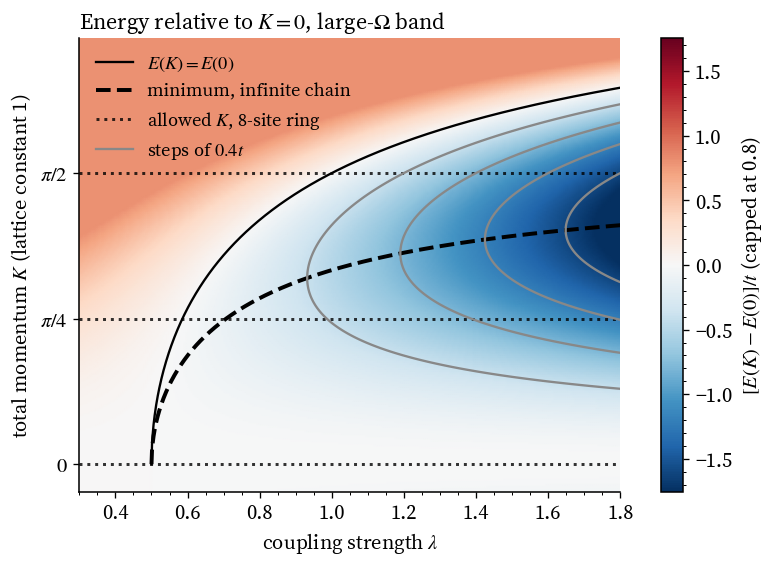

*The model is one electron on a chain whose vibrations modulate its hopping $t$, treated to second order for phonon energies far above $t$. The dimensionless $\lambda$ measures the coupling. A ring of eight sites must choose among the dotted momenta; those above the frame never win.*

**Bottom dotted line, left side.** Direct hopping favours $K=0$, and at weak coupling nothing beats it. The rival is a two-site hop: the electron emits a phonon on one step and absorbs it on the next. Its sign is opposite to that of direct hopping, so it lowers the energy at $K$ by $2\lambda t\sin^2K$ relative to $K=0$.

**Solid black curve, where it cuts the $\pi/4$ line.** Here $\pi/4$ draws level with zero momentum, then takes over. Read off this coupling and call it $\lambda_1$. Since $2\sin^2(\pi/4)=1$, the energy along this line is $(\lambda_1-\lambda)t$.

**Solid black curve, where it cuts the $\pi/2$ line.** The cut is at $\lambda=1$, and the phonon term is now twice as strong, so the energy is $(2-2\lambda)t$. This momentum starts with the larger handicap but gains faster. Compare the spacing of the grey crossings along the two dotted lines.

**Second grey curve from the left.** Equating the two energies puts the next handover at $\lambda=2-\lambda_1$. The curve confirms it: it meets both upper dotted lines at almost this same coupling. To the right of it, $\pi/2$ is the ring's best choice.

**Leftmost tip of the third grey curve.** The tip lies on the dashed line, very near the coupling of that second handover. An infinite chain can use this in-between momentum and sits about one contour step, $0.4t$, below the ring. Its best momentum slides continuously, while the ring's jumps twice.